How small is a "small" free-energy error? The gas silicon pressure over solid silicon

Summary

The linear formula for the error of the equilibrium silicon pressure assumes that each free-energy error is small against RT. An error of 10 kJ/mol in SiCl₂ at 1000 °C is 0.945 RT. In the model gas below, the first correction is then 25.7 % of the linear shift. It raises the silicon pressure for either sign of the error.

Premises and notation

Solid silicon at unit activity is in equilibrium with an ideal gas of H₂, HCl and silicon species k. Each species SiHₘClₙ contains one silicon atom and forms by

Si(s) + n HCl ⇌ SiHₘClₙ + ((n − m)/2) H₂.

Temperature, hydrogen pressure and total chlorine are held fixed. At fixed hydrogen pressure, the pressure of species k is proportional to its equilibrium constant times the HCl pressure to the power n_k, where n_k is its number of chlorine atoms.

A reference set of thermochemical data gives the reference pressures x for HCl and p_k for the silicon species. From these, define

S = Σ p_k, the gas silicon pressure
N = Σ n_k p_k, the chlorine held by silicon species
C = x + N, the total chlorine, as a pressure of Cl atoms
D = x + Σ n_k² p_k

Now add δg_k to the molar free energy of silicon species k. The data for HCl, H₂ and solid silicon stay unchanged. With u_k = −δg_k/RT, the equilibrium constant of species k is multiplied by exp(u_k). A positive δg_k makes the species less stable. All shifts below are "new data minus reference data".

Where the assumption enters

Let the new HCl pressure be x exp(y). The new pressure of species k is then p_k exp(u_k + n_k y), and chlorine conservation reads

x exp(y) + Σ n_k p_k exp(u_k + n_k y) = C.   (1)

No error has been taken as small so far. The assumption enters when each exponential is replaced by 1 plus its exponent. Equation (1) then gives y = Y, with

Y = −(Σ n_k p_k u_k)/D.   (2)

The same replacement in the silicon pressure gives Σ p_k u_k + N Y, so that

ΔS₁ = −Σ p_k (δg_k/RT) [1 − n_k N/D].   (3)

The bracket is the effect of chlorine conservation. Making a chloride more stable consumes HCl, and this lowers the pressures of all the chlorides.

In a gas whose silicon species are SiCl₂, SiHCl₃ and SiCl₄, with pressures p₂, p₃ and p₄, the sign of the bracket follows from two differences:

SiCl₂: D − 2N = x + 3p₃ + 8p₄. This is positive, so the error is damped but not reversed.
SiCl₄: D − 4N = x − 4p₂ − 3p₃. The error is reversed if x < 4p₂ + 3p₃.

The first correction

Multiply all u_k by a parameter λ, and let y depend on λ. The value λ = 0 is the reference state and λ = 1 is the full error. At λ = 0 the first derivative of y is Y. Call the second derivative Z, and write

v_k = u_k + n_k Y

for the first derivative of the exponent of species k. Differentiating (1) twice at λ = 0 gives

x (Y² + Z) + Σ n_k p_k (v_k² + n_k Z) = 0.

The terms with Z add up to D Z, hence

Z = −(x Y² + Σ n_k p_k v_k²)/D.

The second derivative of the silicon pressure is Σ p_k v_k² + N Z. Half of it is the second-order term of the Taylor series at λ = 1:

ΔS₂ = ½ { Σ p_k [1 − n_k N/D] v_k² − (N/D) x Y² }.   (4)

The brackets of (3) return, now with squared exponents. The last term comes from the curvature of the HCl pressure itself.

Every term in (4) is quadratic in the errors. Reversing the sign of all δg_k therefore reverses ΔS₁ and leaves ΔS₂ unchanged.

One case can be checked by hand. Let SiCl₂ alone be in error, and let x be very large compared with all p_k. Then N/D and Y tend to zero, and ΔS₁ → p₂u and ΔS₂ → p₂u²/2, where u is the value of u_k for SiCl₂. These are the first two terms of p₂(exp(u) − 1), the shift at constant HCl pressure. In this limit the correction is |u|/2 of the linear shift.

Size for SiCl₂ at 1000 °C and 10 Torr

The reference gas is a model with these assumed partial pressures:

HCl: 0.5 Torr
SiCl₂: 0.05 Torr
SiHCl₃: 0.002 Torr
SiCl₄: 0.005 Torr

Hydrogen makes up the rest of the 10 Torr, which is 9.44 Torr, and is held at that pressure. The shifts below belong to this model gas. Its reference silicon pressure is S = 57 mTorr.

Step 1. The size of the error. RT = 10.6 kJ/mol, so |u| = 0.945 for SiCl₂. The other species have no error.

Step 2. The linear shift. N = 126 mTorr and D = 798 mTorr. The bracket for SiCl₂ is 0.684, and (3) gives a shift of magnitude 32.3 mTorr.

Step 3. The correction. For SiCl₂, v = u(1 − 4p₂/D). For SiHCl₃ and SiCl₄, v is 3Y and 4Y, with Y = −2p₂u/D. Equation (4) gives ΔS₂ = +8.29 mTorr.

The correction is thus about a quarter of the linear shift. At constant HCl pressure it would be 47.2 %, so chlorine conservation reduces the relative correction as well as the linear shift.

Check against the full equation

For a finite error in SiCl₂, set q = exp(y). Equation (1) becomes

x q + 2p₂ exp(u) q² + 3p₃ q³ + 4p₄ q⁴ = C.

The left side rises steadily with q from zero, so there is one positive root. The new silicon pressure is p₂ exp(u) q² + p₃ q³ + p₄ q⁴. Subtracting S gives the full shift.

SiCl₂ less stable, δg = +10 kJ/mol:
  linear: −32.3 mTorr
  linear plus correction: −24.0 mTorr
  full equation: −24.4 mTorr

SiCl₂ more stable, δg = −10 kJ/mol:
  linear: +32.3 mTorr
  linear plus correction: +40.6 mTorr
  full equation: +40.0 mTorr

The linear formula overstates the fall and understates the rise. In both cases the correction removes more than four fifths of its deviation from the full equation.

The full shift bends above the linear one for either sign of the error, and the corrected curve follows it closely until large errors carry it too high. The three shifts are plotted against the error δg of SiCl₂ alone, at 1000 °C, with hydrogen held at 9.44 Torr and total chlorine at 626 mTorr.

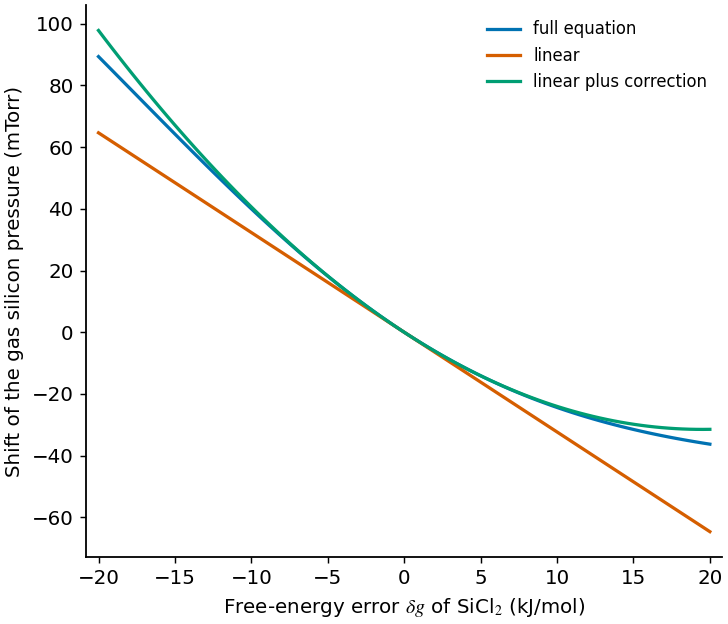

What to do with it

Quote two error limits. A symmetric uncertainty of ±10 kJ/mol in SiCl₂ gives an asymmetric uncertainty in the silicon pressure. In this model the limits from the full equation are −24.4 and +40.0 mTorr.

Do not average the shifts to zero. If the SiCl₂ error is either +10 or −10 kJ/mol with equal probability, the linear terms cancel in the mean and ΔS₂ remains. To second order, the mean silicon pressure then lies 8.29 mTorr above the reference value.

Check the ratio before using (3) alone. For an error in SiCl₂, ΔS₂/|ΔS₁| is proportional to |δg|/RT. In this model gas it reaches one tenth at |δg| = 3.90 kJ/mol. For another gas composition, evaluate (3) and (4) again with its partial pressures.